# Mobile defects under a receding InP surface

A methane-hydrogen plasma etches indium phosphide while ion bombardment creates mobile point defects below the surface. The defects diffuse, and the surface moves towards them. This problem finds the steady defect profile and the thickness of crystal to be removed afterwards.

## Problem

A thick, model InP layer is etched under steady conditions. The data are:

| Quantity | Symbol | Value | Status |
|---|---|---|---|
| Recession speed of the surface | $v$ | 0.5 nm/s | given |
| Ion flux | $\Phi$ | 10¹⁵ cm$^{-2}$ s$^{-1}$ | given |
| Permitted defect density | $n_T$ | 10¹⁶ cm$^{-3}$ | given |
| Decay length of defect generation | $b$ | 20 nm | assumed |
| Defect diffusivity | $D$ | 40 nm$^2$/s | assumed |
| Mobile defects created per ion | $Y$ | 10⁻⁴ | assumed |

The depth $x$ is measured from the moving surface into the crystal. The generation rate per volume is $G_0e^{-x/b}$. The following premises define the model:

- $D$ is uniform, and the defects neither drift in a field, nor react, nor get trapped.
- The surface is a perfect sink, so $n(0)=0$.
- The crystal far below the surface contains no plasma-made defects, so $n\to0$ as $x\to\infty$.
- The plasma has run long enough for the profile to be steady in the frame of the surface.
- When the plasma stops, the defects stop moving at once.

Find:

1. the steady density $n(x)$, including the case $vb=D$;
2. the depth and height of its maximum;
3. the number of defects per area and their mean lifetime;
4. the thickness to be removed after etching, by a process that makes no defects, so that $n\le n_T$ everywhere in the remaining crystal;
5. the changes when a second recipe has $v=D/b$, with $\Phi$, $b$, $D$ and $Y$ unchanged;
6. the changes in the first recipe when the assumed diffusivity is doubled.

## Solution

### 1. The steady profile

**Equation in the moving frame.** Let $z$ be the depth below the original surface. The present surface lies at $z=vt$, so $x=z-vt$. In the crystal at rest, diffusion and generation give

$$\frac{\partial n}{\partial t}=D\frac{\partial^2 n}{\partial z^2}+G_0e^{-(z-vt)/b}.$$

A profile that is steady relative to the surface depends on $z$ and $t$ through $x$ alone. Then $\partial n/\partial t=-v\,dn/dx$, and

$$D\frac{d^2n}{dx^2}+v\frac{dn}{dx}+G_0e^{-x/b}=0.$$

The plus sign before $v$ expresses that the crystal moves towards the surface, in the direction of decreasing $x$.

**First integration.** Integrating once gives

$$D\frac{dn}{dx}+vn=G_0b\,e^{-x/b}+C.$$

As $x\to\infty$, $n\to0$, so the slope tends to $C/D$. A nonzero limiting slope would make $n$ grow without bound in magnitude. Hence $C=0$:

$$D\frac{dn}{dx}+vn=G_0b\,e^{-x/b}.$$

The left side is the defect flux towards the surface, the sum of diffusion and the motion of the crystal. The right side is the generation rate per area below depth $x$. In the steady state the two are equal.

**Second integration.** Multiplication by $e^{vx/D}/D$ turns the left side into a derivative:

$$\frac{d}{dx}\left(n\,e^{vx/D}\right)=\frac{G_0b}{D}\,e^{(v/D-1/b)x}.$$

Integrate from 0 to $x$ with $n(0)=0$. For $vb\ne D$,

$$\boxed{n(x)=\frac{G_0b^2}{vb-D}\left(e^{-x/b}-e^{-vx/D}\right)}$$

For $vb=D$ the exponent on the right vanishes, and the integral is $G_0bx/D$. Hence

$$n(x)=\frac{G_0b}{D}\,x\,e^{-x/b}\qquad(vb=D).$$

The integrand is positive in both cases, so $n>0$ for every $x>0$. In the boxed formula, the bracket and the denominator change sign together at $vb=D$.

**Generation amplitude.** The generation integrated over depth is $G_0b$, and it must equal $Y\Phi$. Therefore

$$G_0=\frac{Y\Phi}{b}.$$

With $Y\Phi$ = 1.00 × 10¹¹ cm$^{-2}$ s$^{-1}$ and $b$ = 2.00 × 10⁻⁶ cm, this gives $G_0$ = 5.00 × 10¹⁶ cm$^{-3}$ s$^{-1}$.

**Which length sets the tail.** The profile contains two decay lengths, $b$ and $D/v$. Their ratio is the dimensionless number

$$p=\frac{vb}{D}=\frac{b}{D/v}.$$

Here $vb$ = (0.5 nm/s)(20 nm) = 10 nm$^2$/s, so $p$ = 0.250. The diffusion-recession length is $D/v$ = 80 nm. It exceeds $b$, so it governs the deep tail.

### 2. The maximum

Setting $dn/dx=0$ in the boxed formula gives

$$\frac1b e^{-x/b}=\frac vD e^{-vx/D},\qquad x_m=b\,\frac{\ln p}{p-1}.$$

This is the one stationary point. Since $n$ is positive and vanishes at both ends, it is the maximum. The first integral with zero slope gives its height directly:

$$n_m=\frac{G_0b}{v}e^{-x_m/b}=\frac{G_0b}{v}\,p^{-1/(p-1)}.$$

The numerical results are:

- $x_m$ = (20 nm)(1.85) = 37.0 nm;
- $G_0b/v$ = 2.00 × 10¹⁸ cm$^{-3}$;
- $n_m$ = 3.15 × 10¹⁷ cm$^{-3}$.

The maximum lies below the surface because the sink holds the density at zero there.

### 3. Defects per area and mean lifetime

Integrate the first integral over all depths. The diffusion term contributes $D[n(\infty)-n(0)]=0$, which leaves

$$vN=G_0b^2,\qquad N=\int_0^\infty n\,dx=\frac{G_0b^2}{v}.$$

For the given recipe, $N$ = 4.00 × 10¹² cm$^{-2}$.

The surface absorbs defects at the rate $D\,n'(0)=G_0b$ per area, equal to the total generation rate. The steady stock divided by this throughput is the mean lifetime:

$$\tau=\frac{N}{G_0b}=\frac bv.$$

Thus $\tau$ = (20 nm)/(0.5 nm/s) = 40 s. Neither $N$ nor $\tau$ contains $D$. At fixed generation and recession speed, diffusion changes where the defects are, while their steady number per area stays the same.

### 4. Thickness to be removed

The permitted density is below $n_m$, and $n$ falls steadily beyond $x_m$. The required thickness $X$ is therefore the root of $n(X)=n_T$ on the deep side of the maximum.

For $p<1$, write the profile with positive factors:

$$n(x)=K\left(e^{-vx/D}-e^{-x/b}\right),\qquad K=\frac{G_0b^2}{D-vb}.$$

Here $K$ = 6.67 × 10¹⁷ cm$^{-3}$. If the faster-decaying exponential is dropped, the condition becomes

$$X\simeq\frac Dv\ln\frac K{n_T}.$$

This gives $X$ = (80 nm) ln(66.7) = 336 nm. At that depth the dropped exponential is 3.4 × 10⁻⁶ times the retained one. The root of the complete equation is 336 nm.

The removal thickness is 16.8 times the generation length $b$: the tail length $D/v$ is 4 times $b$, and $\ln(K/n_T)$ = 4.20.

### 5. The recipe with $v=D/b$

The second recession speed is

$$v_2=\frac Db,$$

or (40 nm$^2$/s)/(20 nm) = 2 nm/s. The profile is now $G_0bx\,e^{-x/b}/D$. Its derivative vanishes at $x=b$, so the maximum lies at 20 nm and has the height

$$n_{m,2}=\frac{G_0b^2}{eD},$$

where $e$ is the base of natural logarithms. This height is 1.84 × 10¹⁷ cm$^{-3}$.

For the removal thickness, put $X_2=bw$. The condition $n(X_2)=n_T$ becomes

$$w\,e^{-w}=\frac{D\,n_T}{G_0b^2},\qquad w>1.$$

The right side is 0.0200. The numerical root is $w$ = 5.64, so $X_2$ = 113 nm.

The two profiles at equal depths are:

| $x/b$ | $x$ (nm) | $n$, first recipe (cm$^{-3}$) | $n$, second recipe (cm$^{-3}$) |
|---|---|---|---|
| 1 | 20 | 2.74 × 10¹⁷ | 1.84 × 10¹⁷ |
| 2 | 40 | 3.14 × 10¹⁷ | 1.35 × 10¹⁷ |
| 5 | 100 | 1.87 × 10¹⁷ | 1.68 × 10¹⁶ |
| 10 | 200 | 5.47 × 10¹⁶ | 2.27 × 10¹⁴ |

The number per area falls to $G_0b^2/v_2$ = 1.00 × 10¹² cm$^{-2}$, and the mean lifetime falls to 10 s. Both change by the factor $v/v_2=p$. With generation unchanged, the faster recipe leaves fewer defects and needs a smaller removal thickness.

### 6. Doubled diffusivity

Return to the first recession speed and replace $D$ by $2D$ = 80 nm$^2$/s. Now $p$ = 0.125, and the same formulas give:

| Result | Original $D$ | Doubled $D$ |
|---|---|---|
| Tail length $D/v$ (nm) | 80 | 160 |
| Depth of maximum (nm) | 37.0 | 47.5 |
| Maximum density (cm$^{-3}$) | 3.15 × 10¹⁷ | 1.86 × 10¹⁷ |
| Defects per area (cm$^{-2}$) | 4.00 × 10¹² | 4.00 × 10¹² |
| Removal thickness (nm) | 336 | 536 |

The maximum becomes lower and deeper, while the number per area stays fixed. The removal thickness grows by the factor 1.60. It therefore depends on the assumed diffusivity even though $N$ does not.

The two density profiles cross beyond their maxima, so the one for doubled $D$ is lower near the surface but higher in the deep tail, and it reaches the permitted density $n_T$ at a greater depth. Both are drawn on a logarithmic density scale for the first recession speed, $v$ = 0.5 nm/s, with $b$ = 20 nm and the same generation rate.

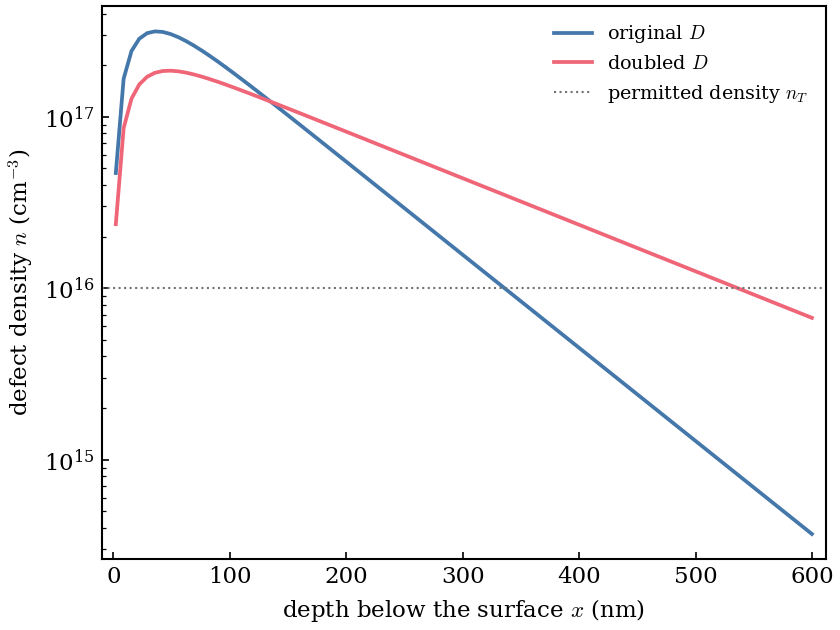

## Answer

For the first recipe, the model gives a maximum density of 3.15 × 10¹⁷ cm$^{-3}$ at 37.0 nm and requires the removal of 336 nm. For the second recipe, the required removal is 113 nm. These are results for the model layer, since they rest on the assumed $b$, $D$ and $Y$.